\section{Coble creep of a square grain array and the crossover grain size}

A square array of grains of edge $d$, pulled by a uniaxial stress $\sigma$ along one set of boundaries' normals, extends by boundary diffusion at the rate
\begin{equation}
\dot\varepsilon_{\rm b}=\frac{6\,\delta D_{\rm b}\,\sigma\Omega}{kT\,d^{3}} .
\label{eq:coble}
\end{equation}
When lattice diffusion acts as well, the rate is
\begin{equation}
\dot\varepsilon=\frac{6\,\sigma\Omega D}{kT\,d^{2}}\left(1+\frac{\delta D_{\rm b}}{d\,D}\right),
\label{eq:both}
\end{equation}
and the two contributions are equal at the crossover grain size
\begin{equation}
d_{\rm c}=\frac{\delta D_{\rm b}}{D}.
\label{eq:cross}
\end{equation}
Here $\Omega$ is the volume of the diffusing unit, $D$ its lattice diffusivity, $D_{\rm b}$ its boundary diffusivity, $\delta$ the boundary thickness, $k$ the Boltzmann constant and $T$ the temperature. Two derivations follow. The first solves for the stress on the boundaries, the second balances power against dissipation.

\subsection{Model and conventions}

The problem is two-dimensional, and all forces, fluxes and powers are taken per unit depth. One grain occupies $|x|<d/2$, $|y|<d/2$, and the array repeats it with period $d$ in both directions. Four boundaries meet at each corner. The mean stress is $\sigma$ along $y$ and zero along $x$, with tension counted positive. Boundaries normal to $y$ are called horizontal, those normal to $x$ vertical.

The grains are rigid, and the boundaries are flat and carry no shear stress. Interface energies are set to zero. Neighbouring grains separate across a horizontal boundary at the velocity $v$. No material is lost, so neighbours approach each other across a vertical boundary at the same velocity $v$. The tensile strain rate is
\begin{equation}
\dot\varepsilon=\frac{v}{d}.
\label{eq:rate}
\end{equation}
The relative motion of neighbours is normal to their common boundary, so no sliding occurs.

The diffusing units follow linear flux laws. With chemical potential $\mu$, the flux density in the lattice and the flux along a boundary, summed over its thickness, are
\begin{equation}
\mathbf j=-\frac{D}{\Omega kT}\nabla\mu,\qquad
I=-\frac{\delta D_{\rm b}}{\Omega kT}\frac{d\mu}{dt},
\label{eq:flux}
\end{equation}
where $t$ is the coordinate along the boundary, $x$ or $y$. Let $g$ be the sum of the lattice fluxes that enter a boundary from its two sides. Units that arrive and do not travel on are built into the boundary and push the grains apart. On horizontal and vertical boundaries respectively,
\begin{equation}
g-\frac{dI}{dx}=\frac{v}{\Omega},\qquad
g-\frac{dI}{dy}=-\frac{v}{\Omega}.
\label{eq:cons}
\end{equation}
Within a grain $\nabla\cdot\mathbf j=0$, and the boundary fluxes that enter a corner sum to zero.

\subsection{First derivation: the parabolic boundary stress}

\subsubsection{Bicrystal with free ends}

On a boundary under normal stress $s$, a unit that is added lets the stress do the work $\Omega s$. Its chemical potential is therefore
\begin{equation}
\mu=\mu_0-\Omega s ,
\label{eq:mu}
\end{equation}
with $\mu_0$ the value at zero stress. Units move towards the places of higher tension, and the boundary flux becomes $I=(\delta D_{\rm b}/kT)\,ds/dx$.

Consider first a single boundary $|x|<d/2$ between two grains, without lattice diffusion. Its ends lie on free surfaces where $\mu=\mu_0$, hence $s=0$. With $g=0$, the conservation law gives
\begin{equation}
\frac{d^2s}{dx^2}=-\frac{kT\,v}{\Omega\,\delta D_{\rm b}} .
\label{eq:ode}
\end{equation}
The grains are rigid and do not rotate, so $v$ does not depend on $x$. Two integrations and the conditions at both ends yield the parabola
\begin{equation}
s(x)=\frac{kT\,v}{2\Omega\,\delta D_{\rm b}}\left(\frac{d^2}{4}-x^2\right).
\label{eq:parab}
\end{equation}
The mean of $x^2$ over the boundary is $d^2/12$, so the bracket has the mean $d^2/6$. Setting the mean stress equal to $\sigma$ gives
\begin{equation}
v_{\rm bi}=\frac{12\,\delta D_{\rm b}\,\sigma\Omega}{kT\,d^2}.
\label{eq:bi}
\end{equation}
The stress at the centre of the boundary is then $3\sigma/2$.

\subsubsection{Square array with boundary diffusion}

In the array the units that build up the horizontal boundaries come from the vertical ones. The chemical potential is continuous at the corners, so all four boundaries share one corner stress $s_0$ there. Equation~\eqref{eq:ode} holds on the horizontal boundaries, and it holds with $v$ replaced by $-v$ on the vertical ones. Hence
\begin{equation}
s_{\rm h}=s_0+\frac{kT\,v}{2\Omega\,\delta D_{\rm b}}\left(\frac{d^2}{4}-x^2\right),\qquad
s_{\rm v}=s_0-\frac{kT\,v}{2\Omega\,\delta D_{\rm b}}\left(\frac{d^2}{4}-y^2\right).
\label{eq:sq}
\end{equation}
Force balance requires the mean stresses $\sigma$ and zero:
\begin{equation}
s_0+\frac{kT\,v\,d^2}{12\,\Omega\,\delta D_{\rm b}}=\sigma,\qquad
s_0-\frac{kT\,v\,d^2}{12\,\Omega\,\delta D_{\rm b}}=0 .
\label{eq:force}
\end{equation}
The sum of the two conditions gives $s_0=\sigma/2$. Their difference gives
\begin{equation}
v=\frac{6\,\delta D_{\rm b}\,\sigma\Omega}{kT\,d^2}.
\label{eq:vsq}
\end{equation}
This is half the bicrystal velocity, because the same stress now drives diffusion along a source boundary as well as along a sink boundary. Division by $d$ gives equation~\eqref{eq:coble}.

\subsubsection{Lattice diffusion added}

Inside the grain, define $s=(\mu_0-\mu)/\Omega$. There $s$ is a rescaled chemical potential, and on the boundaries it equals the normal stress by local equilibrium. Conservation in the lattice requires $\nabla^2s=0$. The symmetric quadratic solution
\begin{equation}
s(x,y)=s_0+B\,(y^2-x^2)
\label{eq:field}
\end{equation}
takes the value $s_0$ at every corner and has the parabolic form of equation~\eqref{eq:sq} on every edge. On the edge $y=d/2$ the outward lattice flux is
\begin{equation}
\frac{D}{kT}\frac{\partial s}{\partial y}=\frac{D\,B\,d}{kT},
\label{eq:edge}
\end{equation}
which is uniform along the edge. Two grains feed each horizontal boundary, so $g=2DBd/kT$. Flux along the boundary contributes $-dI/dx=2\delta D_{\rm b}B/kT$. Conservation then gives
\begin{equation}
v=\frac{2\Omega B}{kT}\left(D\,d+\delta D_{\rm b}\right).
\label{eq:vB}
\end{equation}
On the vertical boundaries both contributions change sign, and the second law in equation~\eqref{eq:cons} is satisfied with the same $v$. By symmetry the two horizontal boundaries at a corner carry away what the two vertical ones deliver.

The mean stresses on the two kinds of boundary are $s_0\pm Bd^2/6$. Force balance gives $s_0=\sigma/2$ and
\begin{equation}
B=\frac{3\sigma}{d^2}.
\label{eq:B}
\end{equation}
Inserting this in equation~\eqref{eq:vB} and dividing by $d$ yields equation~\eqref{eq:both}.

No other periodic solution exists at the same $v$. Let $w$ be the difference of two solutions. It satisfies the conservation laws with $v=0$, and integration by parts over one grain and its two kinds of boundary gives
\begin{equation}
D\int|\nabla w|^2\,dx\,dy+\delta D_{\rm b}\sum_{\rm h,v}\int\left(\frac{dw}{dt}\right)^2dt=0 .
\label{eq:unique}
\end{equation}
Both terms are non-negative, so $w$ is a constant, which force balance fixes.

The resulting boundary stress,
\begin{equation}
s_{\rm h}(x)=\frac{\sigma}{2}+3\sigma\left(\frac14-\frac{x^2}{d^2}\right),
\label{eq:final}
\end{equation}
contains neither diffusivity. It falls from $5\sigma/4$ at the centre to $\sigma/2$ at the corners. Since lattice and boundary diffusion share this profile, their rates add.

\subsection{Second derivation: power and least dissipation}

This derivation uses no stress profile. For the linear laws~\eqref{eq:flux}, a flux dissipates the product of flux and driving force. The dissipated power is
\begin{equation}
W=\Omega kT\left[\int\frac{|\mathbf j|^2}{D}\,dx\,dy+\sum\int\frac{I^2}{\delta D_{\rm b}}\,dt\right].
\label{eq:diss}
\end{equation}
By the principle of least dissipation for linear flux laws, the flux at a prescribed $v$ is the one that conserves material and makes $W$ smallest. In a steady isothermal state without stored energy changes, the power of the applied load equals this $W$.

\subsubsection{Boundary diffusion}

For the bicrystal, conservation gives $I=-vx/\Omega+I_0$. The constant $I_0$ adds a term proportional to $I_0^2$ to the dissipation, since its product with the odd part integrates to zero. The minimum lies at $I_0=0$, where
\begin{equation}
W=\frac{kT\,v^2}{\Omega\,\delta D_{\rm b}}\int_{-d/2}^{d/2}x^2\,dx=\frac{kT\,v^2d^3}{12\,\Omega\,\delta D_{\rm b}} .
\label{eq:wbi}
\end{equation}
The free surfaces are at one common potential and dissipate nothing in this model. The load exerts the force $\sigma d$ and supplies the power $\sigma d\,v$. Equating this to $W$ returns equation~\eqref{eq:bi}.

One period of the array contains one horizontal and one vertical boundary. Each dissipates the amount in equation~\eqref{eq:wbi}, while the load still supplies $\sigma d\,v$, because no mean stress acts along $x$. Therefore
\begin{equation}
\sigma d\,v=\frac{kT\,v^2d^3}{6\,\Omega\,\delta D_{\rm b}},
\label{eq:wsq}
\end{equation}
which gives equation~\eqref{eq:vsq} and hence the Coble rate~\eqref{eq:coble}.

\subsubsection{Two parallel paths}

Let a fraction $f$ of the material travel along the boundaries and the rest through the lattice. A trial flux that conserves material is
\begin{equation}
I_{\rm h}=-\frac{f v x}{\Omega},\quad
I_{\rm v}=\frac{f v y}{\Omega},\quad
\mathbf j=a\,(-x,\,y),\quad
a=\frac{(1-f)\,v}{\Omega d}.
\label{eq:trial}
\end{equation}
The lattice part is free of divergence and brings $g=ad$ to each horizontal boundary. The integral of $x^2+y^2$ over the grain is $d^4/6$, so
\begin{equation}
W(f)=\frac{kT\,v^2d^2}{6\,\Omega}\left[\frac{f^2d}{\delta D_{\rm b}}+\frac{(1-f)^2}{D}\right].
\label{eq:wf}
\end{equation}
The derivative with respect to $f$ vanishes at
\begin{equation}
f=\frac{\delta D_{\rm b}}{\delta D_{\rm b}+D\,d},
\label{eq:f}
\end{equation}
and since $W$ is a convex parabola in $f$, this is its minimum:
\begin{equation}
W_{\min}=\frac{kT\,v^2d^3}{6\,\Omega\,(D\,d+\delta D_{\rm b})}.
\label{eq:wmin}
\end{equation}

It remains to show that no flux outside the trial family dissipates less. At the fraction~\eqref{eq:f}, the trial flux satisfies
\begin{equation}
\frac{\mathbf j}{D}=\nabla\psi,\qquad
\frac{I}{\delta D_{\rm b}}=\frac{d\psi}{dt},\qquad
\psi=\frac{a}{2D}\,(y^2-x^2).
\label{eq:psi}
\end{equation}
Add any periodic flux $(\mathbf j',I')$ that conserves material at zero separation velocity. It obeys $\nabla\cdot\mathbf j'=0$ in the grain and $dI'/dt=g'$ on the boundaries. The part of $W$ linear in the added flux is $2\Omega kT$ times
\begin{equation}
\int\nabla\psi\cdot\mathbf j'\,dx\,dy+\sum_{\rm h,v}\int\frac{d\psi}{dt}\,I'\,dt
=\sum_{\rm h,v}\int\psi\left(g'-\frac{dI'}{dt}\right)dt=0 .
\label{eq:cross0}
\end{equation}
The end terms of the integration by parts vanish because $\psi=0$ at the corners. What remains is the dissipation of the added flux alone, which is non-negative. The value~\eqref{eq:wmin} is thus the minimum over all admissible periodic fluxes.

The power balance $\sigma d\,v=W_{\min}$ gives
\begin{equation}
v=\frac{6\,\sigma\Omega}{kT\,d^2}\,(D\,d+\delta D_{\rm b}),
\label{eq:v2}
\end{equation}
and division by $d$ gives equation~\eqref{eq:both}. The fraction $f$ equals one half at $d=d_{\rm c}$, so at the crossover the two paths carry equal amounts of material.

\subsection{Crossover and other coefficients}

The ratio of the boundary term to the lattice term in equation~\eqref{eq:both} is $d_{\rm c}/d$. Boundary diffusion contributes more for $d<d_{\rm c}$, lattice diffusion for $d>d_{\rm c}$. A combined law with general coefficients,
\begin{equation}
\dot\varepsilon=A\,\frac{\sigma\Omega D}{kT\,d^2}\left(1+\beta\,\frac{\delta D_{\rm b}}{d\,D}\right),
\label{eq:general}
\end{equation}
has its crossover at $\beta\,\delta D_{\rm b}/D$, whatever the value of $A$. The square array has $A=6$ and $\beta=1$. With the assumed pair $A=14$ and $\beta=\pi$ in place of the derived one, the crossover lies at $\pi\,\delta D_{\rm b}/D$. A crossover size must therefore be computed with the $\beta$ of the rate law in use.

\subsection{Numerical example: a model zirconia}

Take a fine-grained model oxide of formula ZrO$_2$ at 1500~K, with grain size 200~nm and tensile stress 20~MPa. The diffusing unit is one formula unit, whose ions are taken to move together in stoichiometric proportion. Its volume is assumed to be 0.035~nm$^3$. The assumed transport parameters are $\delta=1$~nm, $D=0.01$~nm$^2$/s and $D_{\rm b}=100$~nm$^2$/s.

Equation~\eqref{eq:coble} gives a boundary contribution of 2.54~microstrain per second, where one microstrain is a strain of $10^{-6}$. The lattice contribution is 0.0507~microstrain per second, and the total is 2.59~microstrain per second. The crossover grain size of the square array is 10.0~$\mu$m. The chosen grains are smaller than this, and boundary diffusion supplies the larger part of the rate. With $\beta=\pi$ the crossover would be 31.4~$\mu$m. These values belong to the model parameters.

At what grain size does lattice diffusion overtake boundary diffusion in this model oxide? The plot shows both contributions and their sum for the square array against $d$, at 1500~K and 20~MPa with the transport parameters above. The boundary contribution falls more steeply and meets the lattice contribution at $d_{\rm c}=10.0$~$\mu$m, where the total is twice either one.

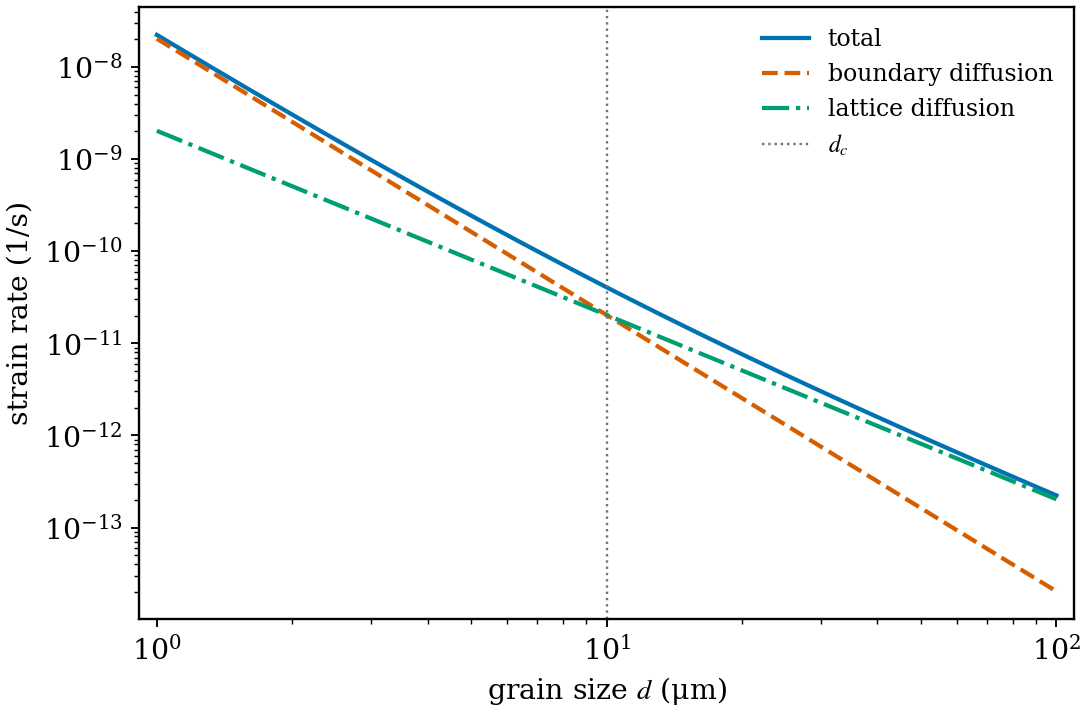

\subsection{What each derivation assumes}

Both derivations assume rigid grains in a periodic square array, flat boundaries free of shear stress, zero interface energy, uniform diffusivities and linear flux laws. Both assume that boundaries absorb and emit diffusing units without a barrier of their own. For the bicrystal, both place the free surfaces at the potential $\mu_0$.

The first derivation assumes in addition the local relation~\eqref{eq:mu} between normal stress and chemical potential, continuity of the potential at the corners, and force balance on each kind of boundary. In return it delivers the stress at every point of the boundary.

The second derivation assumes in addition the principle of least dissipation and the equality of load power and dissipation, so no power may go into stored energy. It needs neither the local relation~\eqref{eq:mu} in the array nor a corner condition on the potential. It delivers the rate and the division of material between the two paths, but not the boundary stress.